\textbf{Question.} For frictionless elastic contact of a smooth convex axisymmetric indenter with a half-space, the unloading stiffness is $S=dP/dh=2E_r\sqrt{A/\pi}$. Here $A=\pi a^2$ is the projected contact area and $1/E_r=1/E_f+1/E_i$, with $E_f$ and $E_i$ the values of $E/(1-\nu^2)$ for film and indenter. Replace the half-space by an electroplated copper film of thickness $t=10\,\mu$m, bonded to a substrate assumed rigid. Find the first correction in $a/t$ and evaluate it for $a=0.5\,\mu$m.

\textbf{Solution.}

\textbf{(a) Where the half-space enters [three marks].} The pressure vanishes at the edge of a smooth contact, so a load step $dP$ moves all points with $r<a$ by the same $dh$, as under a flat punch of radius $a$. Let $\hat p(k)=\int_0^a dp(r)\,J_0(kr)\,r\,dr$ be the transform of the pressure step. With the indenter kept as a half-space,
\begin{equation}
dh=2\int_0^\infty \hat p(k)\left[\frac1{E_r}-\frac{1-L(kt)}{E_f}\right]J_0(kr)\,dk .
\end{equation}
The half-space assumption is $L=1$. Then $\hat p=dP\,\sin(ka)/(2\pi ka)$, and $\int_0^\infty \sin(ka)J_0(kr)\,dk/k=\pi/2$ for $r<a$ gives $dh=dP/(2E_ra)$, the stated result.

\textbf{(b) The bonded film [six marks].} Let $z$ be the height above the substrate, $s=kz$, $\xi=kt$, $\kappa=3-4\nu$ and $G$ the shear modulus of the film. The displacements $2Gu_r=v(s)J_1(kr)$ and $2Gu_z=w(s)J_0(kr)$ with
\begin{equation}
\begin{aligned}
v&=c_1(s\cosh s+\kappa\sinh s)+c_2\,s\sinh s,\\
w&=-c_1\,s\sinh s+c_2(\kappa\sinh s-s\cosh s)
\end{aligned}
\end{equation}
satisfy the equilibrium equations and vanish at $z=0$. Zero shear stress at the surface requires $v'=w$ at $s=\xi$, hence
\begin{equation}
\frac{c_1}{c_2}=\frac{(\kappa-1)\sinh\xi-2\xi\cosh\xi}{(\kappa+1)\cosh\xi+2\xi\sinh\xi}.
\end{equation}
The normal stress is $\sigma_{zz}=kJ_0(kr)\,[(1-\nu)w'+\nu v]/(1-2\nu)$. Setting $u_z/\sigma_{zz}=2L/(E_fk)$ at the surface, with $E_f=2G/(1-\nu)$, gives
\begin{equation}
L(\xi)=\frac{2\kappa\sinh2\xi-4\xi}{2\kappa\cosh2\xi+1+\kappa^2+4\xi^2}.
\end{equation}
Since $1-L$ decays exponentially, $k$ of order $1/t$ governs the correction term. For $a\ll t$, $\hat p\to dP/2\pi$ and $J_0\to1$ there. The correction is then uniform over the contact and leaves the flat-punch pressure unchanged:
\begin{equation}
\frac1S=\frac1{2E_ra}-\frac{\Lambda}{\pi E_ft},\qquad \Lambda=\int_0^\infty(1-L)\,d\xi .
\end{equation}
To first order in $a/t$,
\begin{equation}
\boxed{S=2E_r\sqrt{\frac A\pi}\left[1+\frac{2\Lambda}{\pi}\,\frac{E_r}{E_f}\,\frac at\right]}
\end{equation}
The rigid substrate stiffens the contact.

\textbf{(c) Size in the copper film [three marks].} Treat the film as an isotropic aggregate of randomly oriented grains. The compiled room-temperature values listed by Blaschke are $C_{11}=168.3$, $C_{12}=121.2$ and $C_{44}=75.7$ GPa. The bulk modulus and Hill's mean of the Voigt and Reuss shear moduli are
\begin{equation}
\begin{aligned}
K&=\frac{C_{11}+2C_{12}}3,\\
G&=\frac12\left[\frac{C_{11}-C_{12}+3C_{44}}5+\frac{5(C_{11}-C_{12})C_{44}}{4C_{44}+3(C_{11}-C_{12})}\right].
\end{aligned}
\end{equation}
Then $\nu=(3-2G/K)/(6+2G/K)=0.345$ and $E_f=145$ GPa. An assumed $E_i=1000$ GPa gives $E_r=127$ GPa, and integration gives $\Lambda=1.43$.

Setting $\hat p\to dP/2\pi$ and $J_0\to1$ in the correction term, as in (b), replaces the flat-punch factor $J_0(kr)\sin(ka)/(ka)$ by 1. The figure shows this factor at the contact edge, $r=a$, for $a/t=0.05$, together with $1-L$ for $\nu=0.345$. The factor stays close to 1 over the whole range in which $1-L$ falls from 1 to nearly zero, and the area under $1-L$ is $\Lambda$.

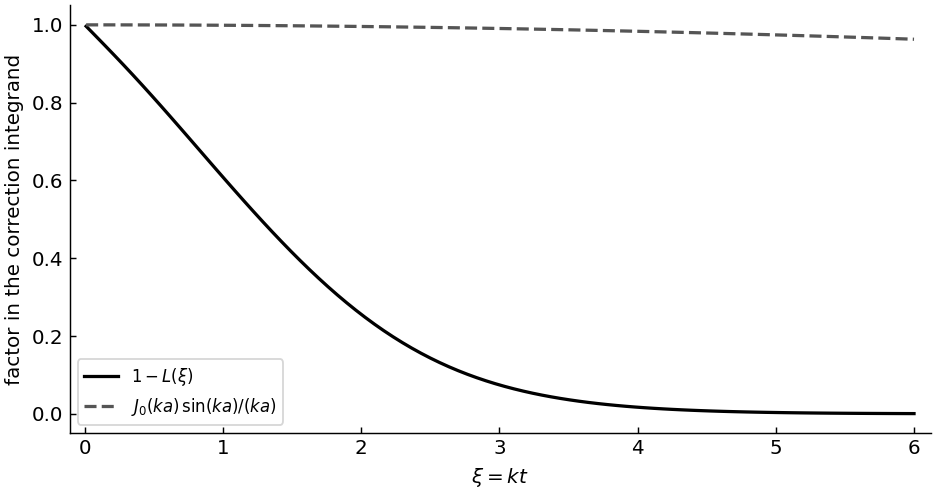

The correction is $+4.0\,\%$ in this model. Inserting the corrected $S$ and the same $A$ into the half-space formula would return $E_r=132$ GPa, too high by the same fraction.